# A false cavity resonance in proton hopping

A proton hops between two sites in a model gate oxide, coupled to one lossless cavity mode of frequency $\omega_c$. The mass-weighted reaction coordinate $x$ and the photon coordinate $q$ move classically, with unit masses, on

$$V=V_0(x)+\tfrac12\left[\omega_c q-\boldsymbol\lambda\cdot\boldsymbol\mu(x)\right]^2 .$$

$V_0$ has well frequency $\omega_0$, barrier frequency $\omega_b$ and barrier height $E_b$. The dipole $\boldsymbol\mu$ is linear in $x$, so $C=\boldsymbol\lambda\cdot d\boldsymbol\mu/dx$ is independent of $x$; take $0<C<\omega_b$. The coupling vector has fixed direction and $\lambda^2=1/(\varepsilon\mathcal V)$, with fixed permittivity $\varepsilon$ and mode volume $\mathcal V$.

How does the transmission coefficient $\kappa$, the rate divided by its uncoupled value, depend on $\omega_c$ at fixed $\lambda$?

## The wrong attempt

1. The zero-point amplitudes $\sqrt{\hbar/2\omega_0}$ and $\sqrt{\hbar/2\omega_c}$ turn the cross term $-\omega_cCxq$ into a coupling energy $\hbar g$, with $g=(C/2)\sqrt{\omega_c/\omega_0}$.
2. "Fixed coupling means fixed $g/\omega_c$." Hence $C^2=C_0^2\,\omega_c/\omega_b$, where $C_0$ is the value at $\omega_c=\omega_b$.
3. The weak-coupling formula (3), derived below, becomes
$$1-\kappa\approx\frac{C_0^2\,\omega_c}{2\omega_b(\omega_b^2+\omega_c^2)} .$$
4. This peaks at $\omega_c=\omega_b$. **Wrong conclusion:** at fixed $\lambda$, the cavity slows the hop resonantly at the barrier frequency.

## The symptom

As $\omega_c\to0$ at fixed $\lambda$, the term $\tfrac12(\boldsymbol\lambda\cdot\boldsymbol\mu)^2$ survives and softens the barrier curvature to $-(\omega_b^2-C_0^2)$. Equation (2) below accordingly gives $\kappa\to\sqrt{1-C_0^2/\omega_b^2}<1$. The attempt gives $\kappa\to1$: its coupling has vanished.

## The faulty line

Line 2 makes $\lambda^2\propto\omega_c$, so $\mathcal V\propto1/\omega_c$. The sweep shrinks the mode volume while raising the frequency. The peak comes from this rising numerator competing with the rising denominator.

## The mended derivation

Stationary points satisfy $\omega_cq=\boldsymbol\lambda\cdot\boldsymbol\mu$ and $V_0'=0$, so the barrier remains $E_b$. Integrating $e^{-V/k_BT}$ over $q$ gives $e^{-V_0/k_BT}\sqrt{2\pi k_BT}/\omega_c$, so the classical potential of mean force remains $V_0$, up to a constant.

The Hessian at the saddle is

$$H=\begin{pmatrix}C^2-\omega_b^2&-\omega_cC\\-\omega_cC&\omega_c^2\end{pmatrix},$$

with eigenvalues $-s^2$ and $\Omega^2$. The condition $\det(H+s^2I)=0$ reads

$$\omega_b^2=s^2+\frac{C^2s^2}{s^2+\omega_c^2}.\tag{1}$$

Assume thermalised reactants, $E_b\gg k_BT$ and harmonic transition-state theory. The determinants give $s\Omega=\omega_b\omega_c$ at the saddle and $\Omega_1\Omega_2=\omega_0\omega_c$ for the two well frequencies. The rate is therefore

$$k=\frac{\Omega_1\Omega_2}{2\pi\Omega}e^{-E_b/k_BT}=\frac{s}{\omega_b}\,\frac{\omega_0}{2\pi}e^{-E_b/k_BT}.$$

Solving (1), with $D=\omega_c^2+C^2-\omega_b^2$, yields the Grote–Hynes coefficient

$$\kappa=\frac{s}{\omega_b},\qquad s^2=\tfrac12\left[-D+\sqrt{D^2+4\omega_b^2\omega_c^2}\right].\tag{2}$$

To first order in $C^2$,

$$1-\kappa\approx\frac{C^2}{2(\omega_b^2+\omega_c^2)}.\tag{3}$$

At fixed $C$, the right side of (1) rises with $s$ and falls with $\omega_c$. Thus **$\kappa$ rises monotonically with $\omega_c$**, without a resonance at $\omega_b$ or $\omega_0$.

## The size of the error

For the model oxide, assume $\hbar\omega_b=$ 100 meV and $\hbar C_0=$ 20 meV. Equation (2) gives these rate reductions:

| $\hbar\omega_c$ (meV) | $1-\kappa$, wrong (%) | $1-\kappa$, fixed $\lambda$ (%) | Wrong/correct |
|---|---|---|---|
| 10 | 0.198 | 2.00 | 0.0991 |
| 50 | 0.801 | 1.60 | 0.500 |
| 100 | 0.995 | 0.995 | 1 |
| 200 | 0.793 | 0.398 | 1.99 |
| 400 | 0.468 | 0.117 | 3.98 |

The wrong sweep places a rate minimum at 99.0 meV while shrinking the mode volume 40-fold across the table. To first order in $C_0^2$, it misstates the reduction by the factor $\omega_c/\omega_b$: about ten times too small in the first row and four times too large in the last.

Only the wrong sweep shows a peak near $\omega_b$; at fixed $\lambda$ the reduction falls monotonically from its low-frequency limit of 2.02%. Both curves are $1-\kappa$ from (2) against $\hbar\omega_c$, with $\hbar\omega_b=$ 100 meV and $\hbar C_0=$ 20 meV. They cross at $\omega_c=\omega_b$, the one frequency at which the two sweeps have the same mode volume.

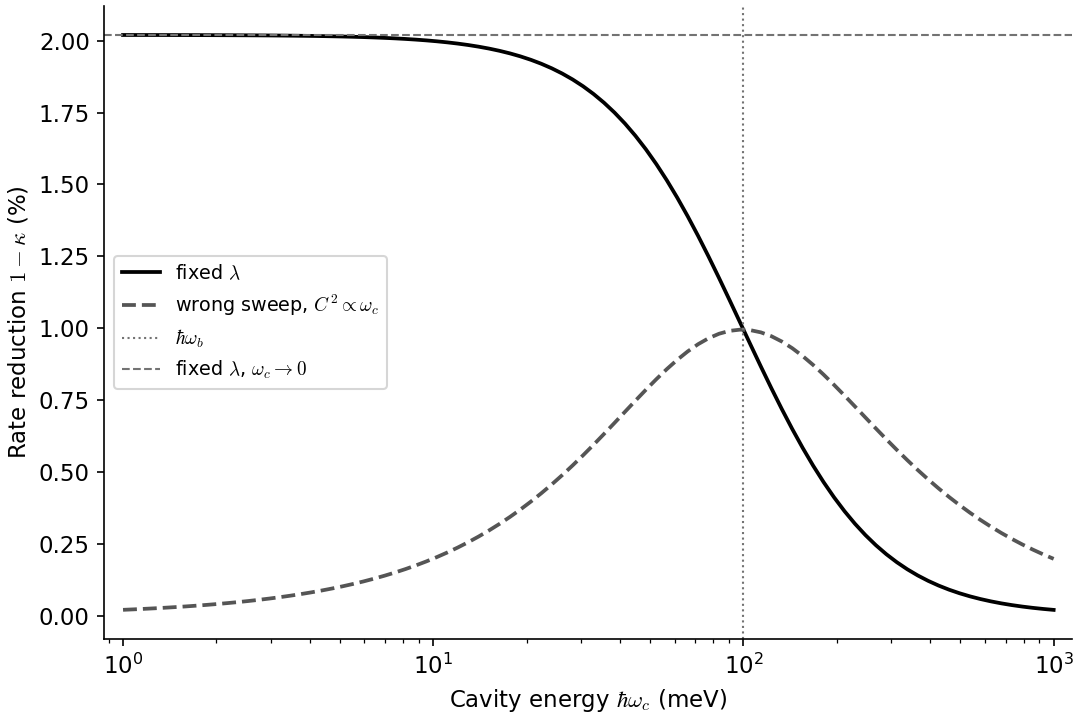

